# Linear extrapolation in $1/L$ with a spectrum of mean free paths

## Result and conventions

A ribbon or bar of length $L$ carries heat in groups of modes $i$. Group $i$ contributes $\kappa_i>0$ to the conductivity of an infinitely long sample and has the mean free path $\Lambda_i>0$. The ends shorten this path according to $1/\Lambda_i\to 1/\Lambda_i+1/L$, with heat capacity and velocity unchanged, so that

$$\kappa(L)=\sum_i\frac{\kappa_i}{1+\Lambda_i/L}.$$

Any geometric factor in the end scattering is absorbed in $\Lambda_i$. For a ribbon, one fixed thickness is assigned at every $L$; it cancels from all relative errors.

Write $x=1/L$, $r(x)=1/\kappa$, $\kappa_\infty=\sum_i\kappa_i$, $w_i=\kappa_i/\kappa_\infty$ and $\langle A\rangle=\sum_i w_iA_i$. If at least two of the $\Lambda_i$ differ, then:

1. $r(x)$ is strictly concave, and a straight line fitted to $r$ at two or more lengths gives $\kappa_{\rm fit}<\kappa_\infty$.
2. For a finite number of groups, the slope of $r$ at $x\to0$ is $\langle\Lambda\rangle/\kappa_\infty$, where the mean is weighted by conductivity.
3. For a three-dimensional Debye spectrum with $\Lambda=B\omega^{-2}$, the relative deficit $D(L)=1-\kappa(L)/\kappa_\infty$ obeys

$$D(L)\to\frac{\pi}{2}\sqrt{\frac{\Lambda_D}{L}},\qquad \Lambda_D=\frac{B}{\omega_D^2},\qquad L\to\infty.$$

If all $\Lambda_i$ are equal, $r$ is linear and the fit has no bias.

**Debye premises.** There are three branches with one sound speed $v$, a cutoff $\omega_D$ and the classical heat capacity $k_B$ per mode. The spectral heat capacity per volume is $C(\omega)=3k_B\omega^2/(2\pi^2v^3)$, hence

$$\frac{d\kappa_\infty}{d\omega}=\frac13\,C(\omega)\,v\,\Lambda(\omega)=\frac{k_BB}{2\pi^2v^2}.$$

This is independent of $\omega$. With $y=\omega/\omega_D$, the weight is uniform on $0<y<1$, and $\Lambda=\Lambda_D/y^2$. Here $\langle\Lambda\rangle=\Lambda_D\int_0^1y^{-2}dy$ diverges, so statement 2 gives no finite slope; statement 3 shows that $r$ starts with a term in $\sqrt{x}$.

**Why the dimension matters for graphene.** In a two-dimensional sheet with a linear band, the density of states is proportional to $\omega$. With the same $\Lambda=B\omega^{-2}$, the spectral conductivity is proportional to $1/\omega$, and

$$\kappa(L)\propto\int_0^1\frac{y\,dy}{y^2+\Lambda_D/L}=\frac12\ln\!\left(1+\frac{L}{\Lambda_D}\right).$$

This grows without bound, so that sheet has no $\kappa_\infty$. The ribbon model below therefore uses a finite list of groups, and the square-root law is applied to a three-dimensional bar.

## Derivation 1: curvature and direct integration

**Concavity.** Let $u_i=1/(1+\Lambda_ix)$. Then

$$\kappa=\sum_i\kappa_iu_i,\qquad \kappa'=-\sum_i\kappa_i\Lambda_iu_i^2,\qquad \kappa''=2\sum_i\kappa_i\Lambda_i^2u_i^3,$$

where primes denote derivatives with respect to $x$. Differentiating $r=1/\kappa$ twice gives

$$r''=\frac{2\kappa'^2-\kappa\kappa''}{\kappa^3}.$$

Lagrange's identity, $\sum a_i^2\sum b_i^2-(\sum a_ib_i)^2=\sum_{i<j}(a_ib_j-a_jb_i)^2$, with $a_i=\sqrt{\kappa_iu_i}$ and $b_i=\Lambda_iu_ia_i$, turns this into

$$r''=-\frac{2}{\kappa^3}\sum_{i<j}\kappa_i\kappa_ju_iu_j\,(\Lambda_iu_i-\Lambda_ju_j)^2.$$

Since $\Lambda u=\Lambda/(1+\Lambda x)$ increases strictly with $\Lambda$, two different free paths make $r''<0$.

**Bias of the fit.** Let $\ell(x)$ be the least-squares line through $r(x_j)$ at two or more distinct $x_j>0$, with weights $p_j>0$. Put $g=r-\ell$. The normal equations are

$$\sum_jp_jg(x_j)=0,\qquad \sum_jp_jx_jg(x_j)=0.$$

Suppose $g(0)\ge0$. Because $g$ is strictly concave, there are two possibilities:

- $g>0$ for all $x>0$ in the fitted range. This contradicts the first normal equation.
- There is an $X\ge0$ with $g>0$ for $0<x<X$ and $g<0$ for $x>X$. Then $\sum_jp_j(X-x_j)g(x_j)>0$, whereas the normal equations make this sum zero.

Hence $g(0)<0$, that is, $\ell(0)>r(0)=1/\kappa_\infty$. The extrapolated conductivity $\kappa_{\rm fit}=1/\ell(0)$ is below $\kappa_\infty$.

**Slope.** At $x=0$ every $u_i=1$, so

$$r'(0)=-\frac{\kappa'(0)}{\kappa_\infty^2}=\frac{\sum_i\kappa_i\Lambda_i}{\kappa_\infty^2}=\frac{\langle\Lambda\rangle}{\kappa_\infty}.$$

**Debye spectrum.** Sums become integrals over $y$. With $\varepsilon=\Lambda_D/L$,

$$\frac{\kappa(L)}{\kappa_\infty}=\int_0^1\frac{y^2}{y^2+\varepsilon}\,dy=1-\sqrt\varepsilon\,\arctan\frac{1}{\sqrt\varepsilon}.$$

Therefore $D=\sqrt\varepsilon\,\arctan(1/\sqrt\varepsilon)$. As $L\to\infty$, the arctangent tends to $\pi/2$, which gives statement 3.

## Derivation 2: sharing of flux and the tail of long paths

**Minimum principle.** Treat the groups as parallel channels with resistivities $\rho_i(x)=(1+\Lambda_ix)/\kappa_i$. Then $1/r=\sum_i1/\rho_i$. Let channel $i$ carry the fraction $f_i$ of the flux, with $\sum_if_i=1$, and define

$$Q(f,x)=\sum_i\rho_i(x)f_i^2.$$

With $f_i^*(x)=r(x)/\rho_i(x)$, which also sums to one, completing the square gives

$$Q(f,x)=r(x)+\sum_i\rho_i(x)\,[f_i-f_i^*(x)]^2.$$

Thus $r(x)$ is the minimum of $Q(f,x)$ over $f$. For fixed $f$, $Q$ is a straight line in $x$. A minimum of straight lines is concave. If two free paths differ, the ratio of their $f^*$ changes with $x$, so a line that touches $r$ at one $x$ lies strictly above it at every other $x$. The concavity is strict.

**Bias of the fit.** Take two points $0<x_1<x_2$ with values $r_1,r_2$. The line through them has the intercept

$$E_{12}=\frac{x_2r_1-x_1r_2}{x_2-x_1}.$$

Let $a(x)=Q(f^*(x_1),x)$. This line satisfies $a(x_1)=r_1$, $a(x_2)>r_2$ and $a(0)>r(0)$. Applying the intercept formula to $a$ returns $a(0)$, and subtraction gives

$$E_{12}-a(0)=\frac{x_1\,[a(x_2)-r_2]}{x_2-x_1}>0.$$

So $E_{12}>a(0)>1/\kappa_\infty$.

For more points, solving the normal equations and collecting terms in pairs gives the least-squares intercept

$$\ell(0)=\frac{\sum_{i<j}p_ip_j(x_j-x_i)^2E_{ij}}{\sum_{i<j}p_ip_j(x_j-x_i)^2}.$$

It is an average of two-point intercepts with non-negative weights. Pairs at different lengths all have $E_{ij}>1/\kappa_\infty$, and pairs at the same length carry no weight. Hence $\kappa_{\rm fit}<\kappa_\infty$.

**Slope.** At $x=0$ the best sharing is $f_i^*=w_i$. Using it as a trial at $x>0$ gives an upper bound on $r(x)$. Using $f^*(x)$ as a trial at zero gives a lower bound on $r(x)-r(0)$. Together,

$$\sum_i\frac{[f_i^*(x)]^2\Lambda_i}{\kappa_i}\le\frac{r(x)-r(0)}{x}\le\sum_i\frac{w_i^2\Lambda_i}{\kappa_i}=\frac{\langle\Lambda\rangle}{\kappa_\infty}.$$

As $x\to0$, $f_i^*(x)\to w_i$, and both bounds meet at $\langle\Lambda\rangle/\kappa_\infty$.

**Debye spectrum.** Let $T(\lambda)$ be the share of $\kappa_\infty$ carried by free paths longer than $\lambda$. The condition $\Lambda_D/y^2>\lambda$ means $y<\sqrt{\Lambda_D/\lambda}$, so $T=1$ for $\lambda<\Lambda_D$ and $T=\sqrt{\Lambda_D/\lambda}$ for $\lambda\ge\Lambda_D$. From

$$D(L)=\left\langle\frac{\Lambda}{\Lambda+L}\right\rangle,\qquad \frac{\Lambda}{\Lambda+L}=\int_0^\Lambda\frac{L\,d\lambda}{(\lambda+L)^2},$$

exchanging average and integral and setting $\lambda=Lu$ yields

$$D(L)=\int_0^\infty\frac{T(Lu)}{(1+u)^2}\,du=\int_0^\varepsilon\frac{du}{(1+u)^2}+\sqrt\varepsilon\int_\varepsilon^\infty\frac{du}{\sqrt u\,(1+u)^2}.$$

The first integral is at most $\varepsilon$, so it vanishes after division by $\sqrt\varepsilon$ as $L\to\infty$. With $u=s^2$, the second integral tends to

$$\int_0^\infty\frac{2\,ds}{(1+s^2)^2}=\frac{\pi}{2}.$$

Hence $D\to(\pi/2)\sqrt{\Lambda_D/L}$.

## What each route assumes

Both routes assume the stated $\kappa(L)$, positive $\kappa_i$ and $\Lambda_i$ that do not depend on $L$, data without noise, and a least-squares fit of $1/\kappa$ against $1/L$ with positive weights. The slope is derived for a finite number of groups.

- **Derivation 1** assumes that $\kappa(x)$ can be differentiated twice under the sum or integral for $x>0$, and that $r$ is continuous at $x=0$. Its Debye step uses the whole spectrum up to $\omega_D$.
- **Derivation 2** needs no derivative of $r$. It assumes positive channel resistivities that are linear in $x$, and a fixed total flux. Its Debye step uses the distribution of free paths, and the long-path tail $T=\sqrt{\Lambda_D/\lambda}$ sets the limit.

## Size of the bias in two models

For lengths $L/2$ and $L$, the two-point fit is $1/\kappa_{\rm fit}=2r(1/L)-r(2/L)$. Expanding $r$ for a finite number of groups, and inserting statement 3 for the Debye bar, gives the leading terms at large $L$:

$$1-\frac{\kappa_{\rm fit}}{\kappa_\infty}\simeq\frac{2\left(\langle\Lambda^2\rangle-\langle\Lambda\rangle^2\right)}{L^2}\quad\text{(finite list)},$$

$$1-\frac{\kappa_{\rm fit}}{\kappa_\infty}\simeq\frac{\pi}{2}\,(2-\sqrt2)\sqrt{\frac{\Lambda_D}{L}}\quad\text{(Debye bar)}.$$

In the Debye bar, the fit reduces the prefactor of the deficit but keeps its exponent.

The model graphene ribbon has three groups with assumed conductivities of 600, 900 and 500 W/(m K) and assumed free paths of 100, 600 and 5000 nm. Its $\kappa_\infty$ is 2000 W/(m K). The model semiconductor bar has a Debye spectrum with an assumed $\Lambda_D$ of 10 nm. Each row fits the lengths $L/2$ and $L$; the last three columns are relative deficits in percent.

| $L$ (nm) | Ribbon $\kappa(L)$ (W/(m K)) | Ribbon $\kappa_{\rm fit}$ (W/(m K)) | Ribbon fit deficit (%) | Bar $D(L)$ (%) | Bar fit deficit (%) |
|---:|---:|---:|---:|---:|---:|
| 2000 | 1407 | 1717 | 14.2 | 10.6 | 6.09 |
| 4000 | 1590 | 1829 | 8.55 | 7.60 | 4.39 |
| 8000 | 1737 | 1915 | 4.26 | 5.43 | 3.15 |

The product of fitted slope and $\kappa_{\rm fit}$ is an apparent mean free path. For the first row of the ribbon it is 441 nm, while $\langle\Lambda\rangle$ is 1550 nm. Concavity fixes the sign of this error: the fitted slope is below $r'(0)$, and $\kappa_{\rm fit}$ is below $\kappa_\infty$.

The ratio $\kappa_\infty/\kappa(L)=\kappa_\infty r$ is plotted against $1/L$ for the model ribbon, with the conductivities and free paths of its three groups held at the values above, together with the straight line through the points at $L=$ 1000 and 2000 nm. Towards $1/L=0$ the concave curve bends below the line and ends at 1, while the line ends at 1.16, so the extrapolated conductivity is too low.

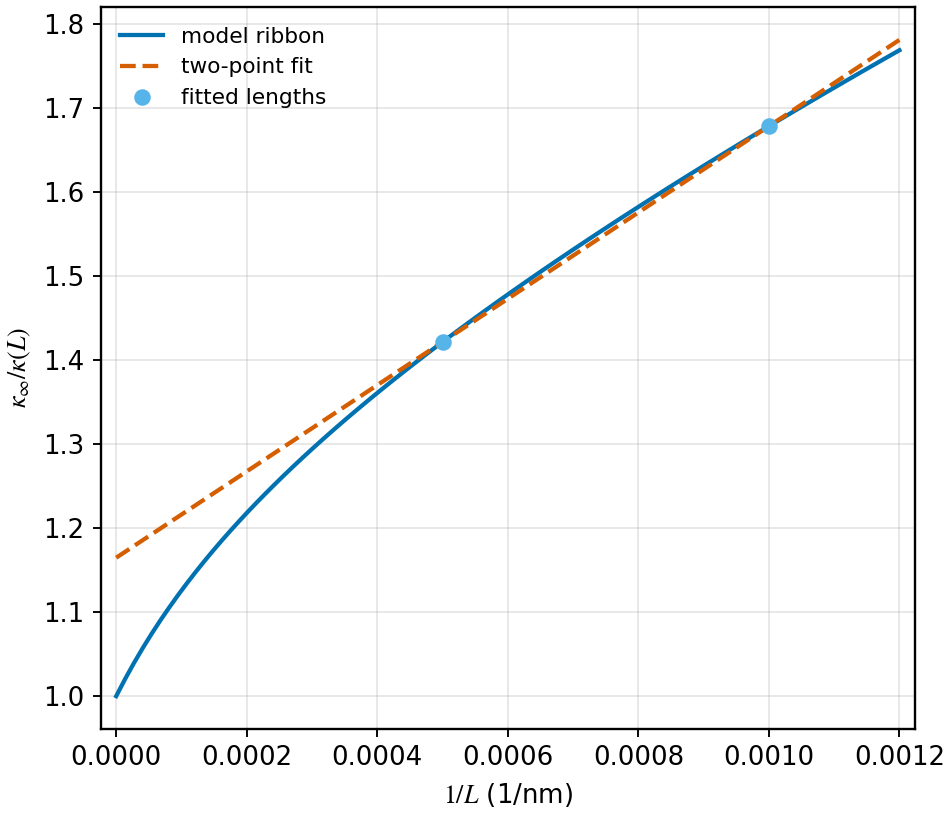

